**The statement.** An offset that takes a random step of variance $Q$ in each run, and is read with error variance $R$, has the steady predicted variance and best update weight

$$P=\frac{Q+\sqrt{Q^2+4QR}}{2},\qquad K=\frac{P}{P+R}. \tag{1}$$

A model of two runs gives (1) in closed form, and a record of many runs tends to the same values.

**On "offset".** A virtual-metrology model predicts the sheet resistance of the film deposited in run $n$ of a sputter tool. The offset $x_n$ is the true sheet resistance minus this prediction. The reading $y_n$ is the measured sheet resistance minus the same prediction. Wear of the target is modelled as a random step between runs:

$$x_{n+1}=x_n+w_n,\qquad y_n=x_n+v_n. \tag{2}$$

The steps $w_n$ and the reading errors $v_n$ have zero mean and known, constant variances $Q>0$ and $R>0$. They are uncorrelated with each other and from run to run. Both $Q$ and $R$ have the unit of a squared sheet resistance, so $q=Q/R$ is a pure number.

**On "predicted" and "best".** Let $\hat x_n$ be the estimate of $x_n$ made before $y_n$ is known. Its error $e_n=x_n-\hat x_n$ has the *predicted* variance $P_n$. The estimate made after $y_n$ is known has the *corrected* variance $S_n$. The initial error $e_1$ has zero mean and is uncorrelated with all steps and reading errors. "Best" means smallest mean square error among estimates that are linear in the data and unbiased whatever the initial offset. No Gaussian distribution is assumed.

**The smallest model has two sites.** The step is a difference of two offsets, so two is the smallest number of offsets that can contain $Q$. Take $x_1$ and $x_2$ as unknowns, with one inherited prediction $\hat x_1$ and one reading $y_1$. They obey three linear relations,

$$\hat x_1=x_1-e_1,\qquad y_1=x_1+v_1,\qquad 0=x_2-x_1-w_1,$$

whose errors are uncorrelated, with zero mean and known variances. Under these conditions the Gauss–Markov theorem says that the best estimates $\xi_1,\xi_2$ minimise

$$\chi^2=\frac{(\xi_1-\hat x_1)^2}{P_1}+\frac{(y_1-\xi_1)^2}{R}+\frac{(\xi_2-\xi_1)^2}{Q}, \tag{3}$$

and that their error covariance is the inverse of $J$, half the matrix of second derivatives of $\chi^2$. With $1/S_1=1/P_1+1/R$,

$$J=\begin{pmatrix}1/S_1+1/Q&-1/Q\\-1/Q&1/Q\end{pmatrix},\qquad J^{-1}=\begin{pmatrix}S_1&S_1\\S_1&S_1+Q\end{pmatrix}.$$

The minimum lies at $J^{-1}$ times the column $(\hat x_1/P_1+y_1/R,\;0)$. Both components are equal, and the second is the new prediction:

$$\hat x_2=\hat x_1+K_1(y_1-\hat x_1),\qquad K_1=\frac{S_1}{R}=\frac{P_1}{P_1+R}. \tag{4}$$

Its variance is the second diagonal entry of $J^{-1}$,

$$P_2=S_1+Q=\frac{P_1R}{P_1+R}+Q. \tag{5}$$

The step thus leaves the estimate unchanged and adds $Q$ to its variance.

**On "steady", and on the discarded root.** The two-site model is steady when it hands on the variance that it inherited, $P_2=P_1=P$. Equation (5) then becomes

$$P^2-QP-QR=0.$$

The product of the roots is $-QR$, so one root is positive and one negative. The positive root is the $P$ of (1), and (4) gives its $K$. The roots sum to $Q$, so the negative root is $Q-P=-S$, the steady corrected variance with its sign reversed.

A reading lowers the variance by $P-S=KP$, and a step raises it by $Q$. Steadiness is the balance of the two:

$$KP=Q,\qquad S=KR=(1-K)P,\qquad K^2=q\,(1-K). \tag{6}$$

The last relation follows from multiplying $K=Q/P$ by $K=S/R$. It shows that scaling $Q$ and $R$ by a common factor leaves the weight unchanged.

**The two sites with numbers.** For a model tool, assume a step of standard deviation 10 mΩ/sq per run and a reading error of standard deviation 50 mΩ/sq. All numerical results belong to this model. The ratio $q$ is 0.0400, and the variances are:

| Quantity | Variance, (mΩ/sq)² | Standard deviation, mΩ/sq |
|---|---|---|
| Step, $Q$ | 100.0 | 10.0 |
| Reading error, $R$ | 2500.0 | 50.0 |
| Predicted, $P$ | 552.5 | 23.5 |
| Corrected, $S$ | 452.5 | 21.3 |

The weight $K$ is 0.1810. An inherited prediction of 120 mΩ/sq and a made-up reading of 170 mΩ/sq give the new prediction 129.0 mΩ/sq. The distinction between the two variances matters here: putting $S$ in place of $P$ in the formula for $K$ would give the smaller weight 0.1533.

**Why one number can stand for the whole past.** For a record of $N$ runs, $\chi^2$ contains one term $(y_n-\xi_n)^2/R$ for each reading and one term $(\xi_{n+1}-\xi_n)^2/Q$ for each step. The Gauss–Markov theorem applies as before. The unknown $\xi_1$ occurs in the three terms (3) and in no others. Minimising them over $\xi_1$ at fixed $\xi_2$ leaves

$$\frac{(\xi_2-\hat x_2)^2}{P_2}+\frac{(y_1-\hat x_1)^2}{P_1+R}.$$

The second term contains no unknown. The first has the form of the first term of (3), moved on by one run. The same elimination therefore removes $\xi_2$, then $\xi_3$, and so on. Equations (4) and (5) hold from any run $n$ to run $n+1$, and this recursion gives the best linear unbiased estimate from the entire record.

**Why the steady value is reached.** Subtract the steady form of (5) from its form at run $n$:

$$P_{n+1}-P=(1-K)\,\frac{R}{P_n+R}\,(P_n-P).$$

For any $P_n\ge0$ the factor in front of $P_n-P$ is positive and at most $1-K$, which is less than one. The distance from $P$ therefore shrinks at least geometrically from any finite starting variance.

**The general record in closed form.** Start with no inherited prediction, so that $1/P_1=0$ and $K_1=1$. Since $S_n=K_nR$, the recursion gives $P_{n+1}/R=K_n+q$, and hence

$$1-K_{n+1}=\frac{1}{(2+q)-(1-K_n)}.$$

Define $\theta>0$ by $2\cosh\theta=2+q$. The identity $2\cosh\theta\,\sinh n\theta=\sinh(n+1)\theta+\sinh(n-1)\theta$ proves by induction that

$$K_N=1-\frac{\sinh(N-1)\theta}{\sinh N\theta}=1-e^{-\theta}+\frac{2\sinh\theta}{e^{2N\theta}-1}. \tag{7}$$

The last term vanishes as $N\to\infty$. Because $q=4\sinh^2(\theta/2)$, the limit $1-e^{-\theta}$ is the positive solution of $K^2=q(1-K)$. The infinite record and the steady two-site model thus have the same weight,

$$K=1-e^{-\theta}.$$

Repeating the update with this weight gives the share $K(1-K)^j=Ke^{-j\theta}$ to the reading that is $j$ runs older than the latest. In the model tool the share falls by a factor $e$ in 5.01 runs.

**The same weights without the recursion.** With no inherited prediction, the minimum of the $N$-run $\chi^2$ obeys $(\mathbf 1+L/q)\,\xi=y$. Here $\mathbf 1$ is the unit matrix, and $L$ has the diagonal $(1, 2, \dots, 2, 1)$, the entries $-1$ next to the diagonal, and zeros elsewhere. The weight of the last reading in the last estimate is the last diagonal entry of $(\mathbf 1+L/q)^{-1}$.

| Readings $N$ | Weight from the inverse matrix | Weight from (7) | Excess over $K$, % |
|---|---|---|---|
| 2 | 0.5098 | 0.5098 | 182 |
| 3 | 0.3548 | 0.3548 | 96.0 |
| 5 | 0.2442 | 0.2442 | 34.9 |
| 10 | 0.1885 | 0.1885 | 4.17 |

The excess first falls below 1 % at 14 readings. By (7) it is positive for every finite $N$. Two bare readings, for instance, give $K_2=(1+q)/(2+q)$. The two-site model reaches $K$ itself because its inherited variance $P$ stands for an infinitely long past.

**On "close to $\sqrt{Q/R}$".** Solving the last relation of (6) and expanding for small $q$ gives

$$K=\sqrt{q+\frac{q^2}{4}}-\frac q2=\sqrt q-\frac q2+\frac{q^{3/2}}{8}+O(q^{5/2}).$$

The square root exceeds $\sqrt q$, while (6) gives $K=\sqrt q\,\sqrt{1-K}$. For every $q>0$, therefore,

$$\sqrt q-\frac q2<K<\sqrt q.$$

For $Q\ll R$ it follows that $K\approx\sqrt{Q/R}$ and $P=Q/K\approx\sqrt{QR}$. The leading relative error of the weight is $\sqrt q/2$, so it is set by the ratio of the standard deviations. In the model tool $\sqrt q$ is 0.200, which exceeds $K$ by 10.5 %.

The order of the limits matters. At fixed $N$, letting $q\to0$ in (7) gives $K_N\to1/N$, the weight of a plain average. The square-root rule needs a long record, $N\sqrt q\gg1$, as well as $q\ll1$.

Compared with the steady weight $K$, plotted against $q$, the rule $\sqrt q$ always lies higher: it is close for $q\ll1$ but keeps rising where $K$ levels off towards 1. The weights (7) for records of 3 and 10 readings follow $K$ at large $q$, leave it where $N\sqrt q$ is of order one, and tend to $1/N$ as $q$ falls. The vertical line marks the model tool, with $q$ equal to 0.0400.

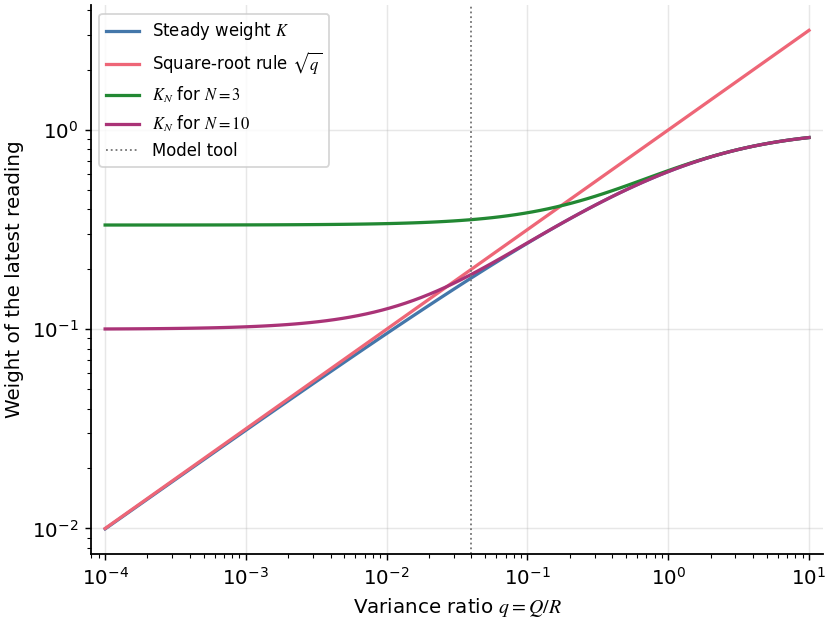

**What a different weight costs.** Update with any fixed weight $k$. From (2), the prediction error obeys

$$e_{n+1}=(1-k)\,e_n-k\,v_n+w_n. \tag{8}$$

The three terms are uncorrelated, because $e_n$ is built from the initial error and from earlier steps and reading errors. Each run therefore multiplies the variance by $(1-k)^2$ and adds $k^2R+Q$. For $0<k<2$ the variance converges to

$$V(k)=\frac{Q+k^2R}{k(2-k)}=P+\frac{(P+R)(k-K)^2}{k(2-k)}. \tag{9}$$

The second form uses $(P+R)K=P$ and $(P+R)K^2=Q$. Its last term is positive unless $k=K$, which confirms the minimum without matrices. The cost of a small error in the weight is of second order in that error.

| Choice | $k$ | $\sqrt{V}$, mΩ/sq | Excess of $V$ over $P$, % |
|---|---|---|---|
| Half of $K$ | 0.0905 | 26.4 | 26.2 |
| $K$ | 0.181 | 23.5 | 0 |
| $\sqrt q$ | 0.200 | 23.6 | 0.554 |
| Twice $K$ | 0.362 | 26.9 | 30.5 |
| Last reading alone | 1 | 51.0 | 371 |

**On "step": it is counted per reading.** Suppose that one run in every $m$ is measured. The $m$ uncorrelated steps between readings add to a step of variance $mQ$, so (1) holds with $Q$ replaced by $mQ$. Its $P$ is then the variance just before a reading. With one reading in 5 runs, the model tool has the weight 0.358 and a predicted standard deviation of 37.4 mΩ/sq.

**On "drifting": wear with a direction.** Return to a reading in every run, and let the steps have a constant mean $d\ne0$ with the same variance $Q$. Averaging (8) shows that each run multiplies the mean error by $1-k$ and adds $d$. The mean error therefore tends to $d/k$, while the variance still tends to (9). The steady mean square error is

$$M(k)=V(k)+\frac{d^2}{k^2},$$

and $M'(k)=0$ requires

$$k\,(Rk^2+Qk-Q)=d^2(2-k)^2.$$

By (6), the left side is negative for $0<k<K$, and it rises from zero for $k>K$. The right side is positive and falls to zero at $k=2$. There is thus one minimum, and it lies above $K$.

Assume a mean step of 4 mΩ/sq per run. With the weight $K$, the prediction lags by 22.1 mΩ/sq and has a root-mean-square error of 32.3 mΩ/sq. The best fixed weight, 0.300, lowers this error to 28.5 mΩ/sq.

If $d$ is known, it can be added to the update:

$$\hat x_{n+1}=\hat x_n+K(y_n-\hat x_n)+d.$$

The error then obeys (8) with the zero-mean step $w_n-d$, and its root-mean-square value returns to $\sqrt P$, or 23.5 mΩ/sq. Equation (1) thus holds for the offset less its known mean drift, with steps and reading errors that are uncorrelated and have known, constant variances.